# Sanibel coefficients and spin weights of an open-shell product

A product of $\mu$ spins $\alpha$ and $\nu$ spins $\beta$ has a definite $S_z$. When both kinds of spin are present, it is a superposition of several total spins $S$. Restoring spin symmetry means projecting out one of these components. The projected function is a sum of spin-flipped products, whose coefficients are the **Sanibel coefficients**, and its squared norm is the **weight** of spin $S$. Both follow from permutation symmetry and the spin ladder operators, and both carry over to Slater determinants under the conditions of Section 6.

## 1. Premises and conventions

**Spin operators.** We set $\hbar=1$. The one-electron spin functions $\alpha$ and $\beta$ are orthonormal, with phases fixed by $\hat s_+\beta=\alpha$, $\hat s_-\alpha=\beta$ and $\hat s_+\alpha=\hat s_-\beta=0$. The total operators $\hat S_\pm$ and $\hat S_z$ are sums of the one-electron operators over all $N$ electrons, and

$$\hat S^2=\hat S_-\hat S_+ +\hat S_z(\hat S_z+1). \tag{1}$$

Because these sums are symmetric in the electrons, every permutation $P$ of the electron labels commutes with $\hat S_\pm$, $\hat S_z$ and $\hat S^2$. Permutations are unitary.

**The spin space.** We take $\mu\ge\nu$, since the opposite case follows by exchanging the names $\alpha$ and $\beta$, and write

$$N=\mu+\nu,\qquad M=\frac{\mu-\nu}{2}.$$

The spin functions with $S_z=M$ form a space $V_M$. The $\binom{N}{\mu}$ products with $\mu$ factors $\alpha$ and $\nu$ factors $\beta$ are an orthonormal basis of it.

**Multiplets.** From the theory of angular momentum we use two facts. The full spin space splits into orthogonal multiplets, and a multiplet of spin $S$ has one state for each $S_z=-S,\dots,S$. The operator $\hat S_+$ annihilates the state with $S_z=S$. The spins that occur in $V_M$ are therefore among $S=M,M+1,\dots,N/2$.

**The reference product.** Call electrons $1,\dots,\mu$ block A and electrons $\mu+1,\dots,N$ block B. The reference product is

$$T_0=\alpha(1)\cdots\alpha(\mu)\,\beta(\mu+1)\cdots\beta(N).$$

A product in $V_M$ that has $k$ factors $\beta$ in block A must have $k$ factors $\alpha$ in block B, because the total number of $\alpha$ is $\mu$. We say that it belongs to class $k$, where $0\le k\le\nu$. Let $T_k$ be the sum of all products of class $k$, each with coefficient $+1$. For $\mu=2$ and $\nu=1$, for example, $T_0=\alpha\alpha\beta$ and $T_1=\beta\alpha\alpha+\alpha\beta\alpha$.

The flipped positions can be chosen in $\binom{\mu}{k}$ ways in A and $\binom{\nu}{k}$ ways in B, and different classes share no product. Hence

$$\langle T_k|T_l\rangle=\binom{\mu}{k}\binom{\nu}{k}\,\delta_{kl}. \tag{2}$$

**The projector.** On $V_M$, Löwdin's operator is

$$\hat O_S=\prod_{S'\ne S}\frac{\hat S^2-S'(S'+1)}{S(S+1)-S'(S'+1)}, \tag{3}$$

where $S'$ runs from $M$ to $N/2$ in unit steps. On a state of spin $S$ every factor equals 1, and on a state of any other spin one factor vanishes. So $\hat O_S$ is the orthogonal projector onto spin $S$, with $\hat O_S^2=\hat O_S=\hat O_S^\dagger$. As a polynomial in $\hat S^2$, it commutes with every permutation.

## 2. One coefficient for each class

The function $\hat O_ST_0$ lies in $V_M$, so it can be expanded in the products. Let $P$ permute electrons within block A and within block B, without mixing the blocks. Then $PT_0=T_0$, and

$$P\hat O_ST_0=\hat O_SPT_0=\hat O_ST_0.$$

Any two products of the same class are turned into each other by such a permutation: it moves the flipped positions of the first onto those of the second, block by block. The two products must therefore have equal coefficients in $\hat O_ST_0$. Collecting the products by class gives

$$\hat O_ST_0=\sum_{k=0}^{\nu}C_k(S)\,T_k. \tag{4}$$

This defines the Sanibel coefficients $C_k(S)$, which also depend on $\mu$ and $\nu$. A problem with $\binom{N}{\mu}$ unknowns has become one with $\nu+1$ unknowns.

The weight of spin $S$ in $T_0$ is the squared norm of the projection. Using that $\hat O_S$ is Hermitian and idempotent, and then Eqs. (2) and (4), we find

$$w_S=\langle\hat O_ST_0|\hat O_ST_0\rangle=\langle T_0|\hat O_S|T_0\rangle=C_0(S). \tag{5}$$

The weight is thus the leading Sanibel coefficient. We compute it first and obtain the other coefficients from it.

## 3. The weight of any spin

**Step 1: all diagonal elements are equal.** Every product in $V_M$ can be written as $PT_0$, where $P$ is now allowed to mix the blocks. Since $P$ is unitary and commutes with the projector,

$$\langle PT_0|\hat O_S|PT_0\rangle=\langle T_0|P^{-1}\hat O_SP|T_0\rangle=w_S.$$

Summing over the product basis, the trace of $\hat O_S$ on $V_M$ is $\binom{N}{\mu}w_S$.

**Step 2: the trace counts multiplets.** The trace of a projector is the dimension of its range. For $S\ge M$, each multiplet of spin $S$ has one state in $V_M$. If $f(N,S)$ is the number of these multiplets, then

$$\binom{N}{\mu}\,w_S=f(N,S). \tag{6}$$

**Step 3: count the multiplets.** A product with $S_z=S$ has $p=N/2-S$ factors $\beta$, so the space with $S_z=S$ has dimension $\binom{N}{p}$. It contains one state from each multiplet of spin $S$ or higher. In the same way, the space with $S_z=S+1$ has dimension $\binom{N}{p-1}$ and contains one state from each multiplet of spin $S+1$ or higher. With the convention $\binom{N}{-1}=0$, the difference is

$$f(N,S)=\binom{N}{p}-\binom{N}{p-1}=\frac{N!\,[(N-p+1)-p]}{p!\,(N-p+1)!}.$$

Inserting $N-2p+1=2S+1$ and $N-p+1=N/2+S+1$ gives

$$f(N,S)=\frac{(2S+1)\,N!}{(N/2-S)!\,(N/2+S+1)!}. \tag{7}$$

**Step 4: divide.** In Eq. (6) we have $\binom{N}{\mu}=N!/(\mu!\,\nu!)$, so $N!$ cancels:

$$\boxed{\,w_S=\frac{(2S+1)\,\mu!\,\nu!}{(N/2-S)!\,(N/2+S+1)!}\,},\qquad M\le S\le\frac N2. \tag{8}$$

The weights add up to 1. The sum of the differences in Step 3 over $p=0,\dots,\nu$ telescopes to $\binom{N}{\nu}$, which equals the divisor $\binom{N}{\mu}$.

## 4. The coefficients for $S=M$

For $S=M$ the projected function is the top state of a multiplet, so

$$\hat S_+\,\hat O_MT_0=0. \tag{9}$$

To use this condition we need $\hat S_+T_k$. For $k=0,\dots,\nu-1$, let $U_k$ be the sum of all products with $k$ factors $\beta$ in block A and $k+1$ factors $\alpha$ in block B. These functions have $S_z=M+1$. They are nonzero and mutually orthogonal, because they share no product. We set $U_{-1}=U_\nu=0$.

The operator $\hat S_+$ turns one $\beta$ into an $\alpha$ in all possible ways. Acting on $T_k$, it produces two kinds of term.

- **A spin in B is raised.** The result is a product in $U_k$. Any of the $k+1$ factors $\alpha$ in its block B can be the one just raised, so each such product arises $k+1$ times.
- **A spin in A is raised.** The result is a product in $U_{k-1}$. Any of the $\mu-k+1$ factors $\alpha$ in its block A can be the one just raised, so each such product arises $\mu-k+1$ times.

Together,

$$\hat S_+T_k=(k+1)\,U_k+(\mu-k+1)\,U_{k-1}. \tag{10}$$

Insert Eq. (4) into Eq. (9). The function $U_k$ receives a contribution from $T_k$ and one from $T_{k+1}$, and its total coefficient must vanish:

$$(k+1)\,C_k+(\mu-k)\,C_{k+1}=0,\qquad k=0,\dots,\nu-1.$$

In this range $\mu-k\ge1$, so we can solve for $C_{k+1}$ and iterate from $k=0$:

$$C_k=(-1)^k\,\frac{1\cdot2\cdots k}{\mu(\mu-1)\cdots(\mu-k+1)}\,C_0=(-1)^k\binom{\mu}{k}^{-1}C_0.$$

The starting value is the weight. For $S=M$ we have $N/2-S=\nu$ and $N/2+S+1=\mu+1$, so Eqs. (5) and (8) give

$$C_0=\frac{(2S+1)\,\mu!\,\nu!}{\nu!\,(\mu+1)!}=\frac{2S+1}{\mu+1}.$$

The Sanibel coefficients are therefore

$$\boxed{\,C_k=(-1)^k\,\frac{2S+1}{(\mu+1)\binom{\mu}{k}}\,},\qquad S=M=\frac{\mu-\nu}{2}. \tag{11}$$

For the three-electron example of Section 1, Eq. (11) gives $C_0=2/3$ and $C_1=-1/3$, so

$$\hat O_{1/2}T_0=\tfrac13\,(2\,\alpha\alpha\beta-\beta\alpha\alpha-\alpha\beta\alpha).$$

Applying $\hat S_+$ gives $\tfrac13(2-1-1)\,\alpha\alpha\alpha=0$, as Eq. (9) requires. The squared norm is $(4+1+1)/9=2/3$, as Eq. (5) requires.

## 5. The coefficients for higher spins

For $S>M$ we replace Eq. (9) by the eigenvalue equation of $\hat S^2$. By Eq. (1) this needs $\hat S_-U_k$, which follows from the same kind of counting.

Lowering a spin in B gives a product of class $k$, and any of the $\nu-k$ factors $\beta$ in its block B can be the one just lowered. Lowering a spin in A gives a product of class $k+1$, with $k+1$ possible origins. Thus

$$\hat S_-U_k=(\nu-k)\,T_k+(k+1)\,T_{k+1}. \tag{12}$$

Apply $\hat S_-$ to Eq. (10), use Eq. (12), and add $M(M+1)T_k$. With $T_{-1}=T_{\nu+1}=0$, the result is

$$\hat S^2T_k=(\mu-k+1)(\nu-k+1)\,T_{k-1}+d_k\,T_k+(k+1)^2\,T_{k+1}, \tag{13}$$

where the diagonal term is

$$d_k=M(M+1)+(k+1)(\nu-k)+k(\mu-k+1)=M(M+1)+\nu+k(N-2k).$$

The sum in Eq. (4) is an eigenfunction of $\hat S^2$ with eigenvalue $S(S+1)$. Comparing the coefficients of $T_k$ on the two sides of that eigenvalue equation gives

$$(\mu-k)(\nu-k)\,C_{k+1}=\big[S(S+1)-d_k\big]\,C_k-k^2\,C_{k-1}. \tag{14}$$

The factor on the left is nonzero for $k=0,\dots,\nu-1$. Starting from $C_{-1}=0$ and $C_0=w_S$, Eq. (14) therefore fixes all the coefficients for every allowed $S$.

Equation (13) also gives two moments of the weight distribution. At $k=0$ it reads $\hat S^2T_0=d_0T_0+T_1$. By Eq. (2), the scalar product of this function with $T_0$ is $d_0$, and its squared norm is $d_0^2+\mu\nu$. Hence

$$\langle\hat S^2\rangle=M(M+1)+\nu,\qquad \langle\hat S^4\rangle-\langle\hat S^2\rangle^2=\mu\nu. \tag{15}$$

The variance is positive whenever $\nu\ge1$, which proves that the product is then a mixture of spins.

## 6. From spin products to determinants

Take $N$ normalised spatial orbitals and form the product $\Phi=\varphi_1(1)\cdots\varphi_N(N)$. The antisymmetriser

$$\hat{\mathcal A}=\frac1{N!}\sum_P\operatorname{sgn}(P)\,P$$

permutes space and spin coordinates together, and is Hermitian and idempotent. For a spin function $\chi$, define

$$D[\chi]=\sqrt{N!}\;\hat{\mathcal A}\,(\Phi\chi).$$

If $\chi$ is a single product, $D[\chi]$ is a Slater determinant. Our sign convention is that the spatial orbitals stay in the order $1,\dots,N$ in every determinant, while the spin labels change.

The projector does not act on $\Phi$ and commutes with $\hat{\mathcal A}$. Equation (4) therefore carries over with no condition on the orbital overlaps:

$$\hat O_SD[T_0]=\sum_{k=0}^{\nu}C_k(S)\,D[T_k]. \tag{16}$$

The weights require scalar products, and here the overlaps enter. From the two properties of $\hat{\mathcal A}$,

$$\langle D[\chi]\,|\,D[\chi']\rangle=\sum_P\operatorname{sgn}(P)\,\langle P\Phi|\Phi\rangle\,\langle P\chi|\chi'\rangle. \tag{17}$$

### Orthonormal orbitals

Suppose that all $N$ spatial orbitals are mutually orthogonal, including those of block A against those of block B. For any $P$ other than the identity, $\langle P\Phi|\Phi\rangle$ contains the overlap of two different orbitals and vanishes. Equation (17) reduces to $\langle\chi|\chi'\rangle$. The determinant $D[T_0]$ is then normalised, its spin weights are the $w_S$ of Eq. (8), and its normalised component of spin $S$ is $w_S^{-1/2}\,\hat O_SD[T_0]$.

### Overlapping pairs

Now let the orbitals be orthonormal within each block, and let each orbital of B overlap with one partner in A:

$$\langle\varphi_i|\varphi_{\mu+j}\rangle=\lambda_j\,\delta_{ij},\qquad 0\le\lambda_j\le1,$$

for $i=1,\dots,\mu$ and $j=1,\dots,\nu$. A permutation contributes to Eq. (17) if it leaves each label in place or exchanges it with its partner; any other permutation meets a vanishing overlap. A permutation that exchanges $k$ pairs has sign $(-1)^k$. Its spatial factor is the product of $\lambda_j^2$ over those pairs, and it turns $T_0$ into a single product of class $k$.

Let $e_k$ be the sum of these spatial factors over all choices of $k$ pairs, with $e_0=1$. For any numbers $x_k$, Eq. (17) becomes

$$\Big\langle D[T_0]\,\Big|\,D\Big[\sum_kx_kT_k\Big]\Big\rangle=\sum_{k=0}^{\nu}(-1)^k\,e_k\,x_k. \tag{18}$$

The choice $x_k=\delta_{k0}$ shows that $D[T_0]$ is still normalised. The choice $x_k=C_k(S)$ gives its spin weights $W_S$, and inserting $\hat S^2T_0=d_0T_0+T_1$ gives its mean squared spin:

$$W_S=\sum_{k=0}^{\nu}(-1)^k\,e_k\,C_k(S),\qquad \langle\hat S^2\rangle=M(M+1)+\nu-\sum_{j=1}^{\nu}\lambda_j^2. \tag{19}$$

When all $\lambda_j$ vanish, $W_S=w_S$. For $S=M$ the signs in Eqs. (11) and (19) cancel and no term is negative, so $W_M\ge w_M$.

For $\mu=\nu$ and a common overlap $\lambda$, we have $e_k=\binom{\nu}{k}\lambda^{2k}$. This binomial cancels the one in Eq. (11), leaving the singlet weight

$$W_0=\frac{1}{\nu+1}\sum_{k=0}^{\nu}\lambda^{2k}. \tag{20}$$

It rises from $1/(\nu+1)$ for orthogonal orbitals to 1 at $\lambda=1$, where the partners coincide and the determinant is a closed shell.

### A closed core

Add doubly occupied orbitals that are orthonormal and orthogonal to all the $\varphi_i$. Raising or lowering a core spin gives either zero or a determinant with a repeated spin orbital, which vanishes. The core also contributes nothing to $S_z$, so the spin operators act on the open shells as before.

The overlap of two determinants is the determinant of their spin-orbital overlap matrix, in which the core forms a separate unit block. All the results above therefore hold with such a core present, and $N$ counts the electrons outside it.

## 7. Illustration: stretched Cr₂ with six pairs

We model stretched Cr₂ by assuming 6 singly occupied orbitals with spin $\alpha$ on one atom, 6 with spin $\beta$ on the other, and a closed core for the remaining electrons. Then $N=12$, $M=0$, and $S$ runs from 0 to 6. We compare orthogonal orbitals with six pairs of an assumed common overlap $\lambda$ = 0.4. All numbers below belong to this model.

For the singlet, Eq. (11) reads $C_k=(-1)^k/\big[7\binom{6}{k}\big]$. The projection in Eq. (16) contains 924 determinants, divided among seven classes:

| Class $k$ | Determinants in the class | $C_k(0)$ |
|---|---|---|
| 0 | 1 | 0.14286 |
| 1 | 36 | -0.02381 |
| 2 | 225 | 0.00952 |
| 3 | 400 | -0.00714 |
| 4 | 225 | 0.00952 |
| 5 | 36 | -0.02381 |
| 6 | 1 | 0.14286 |

For orthogonal orbitals $w_0=1/7$, and the normalised singlet is

$$\Psi_{S=0}=\frac1{\sqrt7}\sum_{k=0}^{6}(-1)^k\binom{6}{k}^{-1}D[T_k].$$

By Eq. (2), $D[T_k]$ has squared norm $\binom{6}{k}^2$. Each class thus carries 1/7 of the norm of this singlet, whatever its number of determinants.

The next table gives the multiplet counts from Eq. (7), the weights for orthogonal orbitals from Eq. (8), and the weights for overlapping pairs from Eqs. (14) and (19).

| $S$ | $f(12,S)$ | $w_S$, orthogonal | $W_S$, overlapping |
|---|---|---|---|
| 0 | 132 | 0.14286 | 0.17007 |
| 1 | 297 | 0.32143 | 0.35836 |
| 2 | 275 | 0.29762 | 0.29196 |
| 3 | 154 | 0.16667 | 0.13586 |
| 4 | 54 | 0.05844 | 0.03760 |
| 5 | 11 | 0.01190 | 0.00578 |
| 6 | 1 | 0.00108 | 0.00038 |

Both columns of weights sum to 1. For orthogonal orbitals, averaging $S(S+1)$ over the weights gives 6.00 with a variance of 36.0, in agreement with Eq. (15). For overlapping pairs the average is 5.04, which equals the value $6(1-\lambda^2)$ from Eq. (19).

In both cases the triplet is the largest component of the determinant. The singlet makes up 14.3% of it for orthogonal orbitals and, by Eq. (20), 17.0% at the assumed overlap.

The singlet weight is compared with those of $S=1$ to 4 over the whole range of the common overlap $\lambda$, using Eq. (19) with $\mu=\nu$ = 6. The curves start from the orthogonal weights $w_S$, and the triplet remains the largest component until the steadily rising singlet overtakes it near $\lambda$ = 0.83. At $\lambda=1$ the determinant is a closed shell and only the singlet is left.

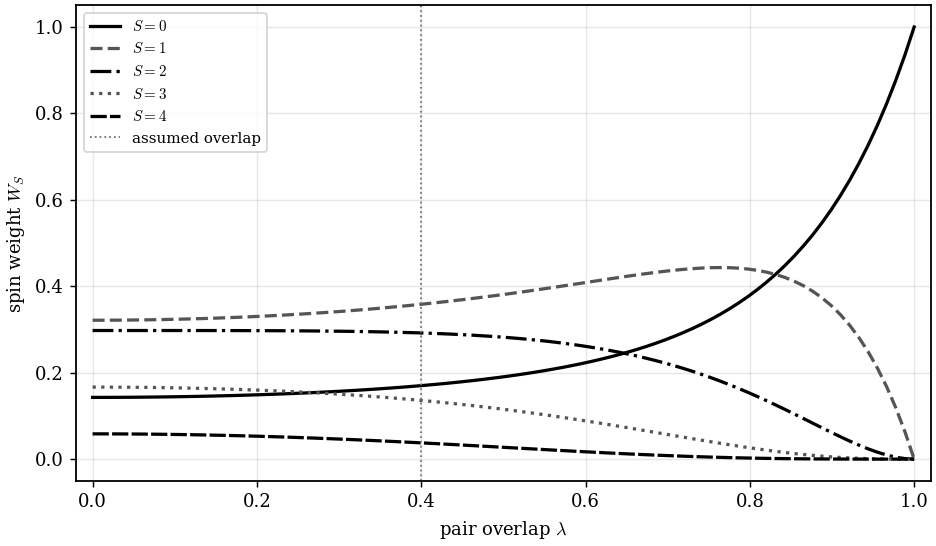

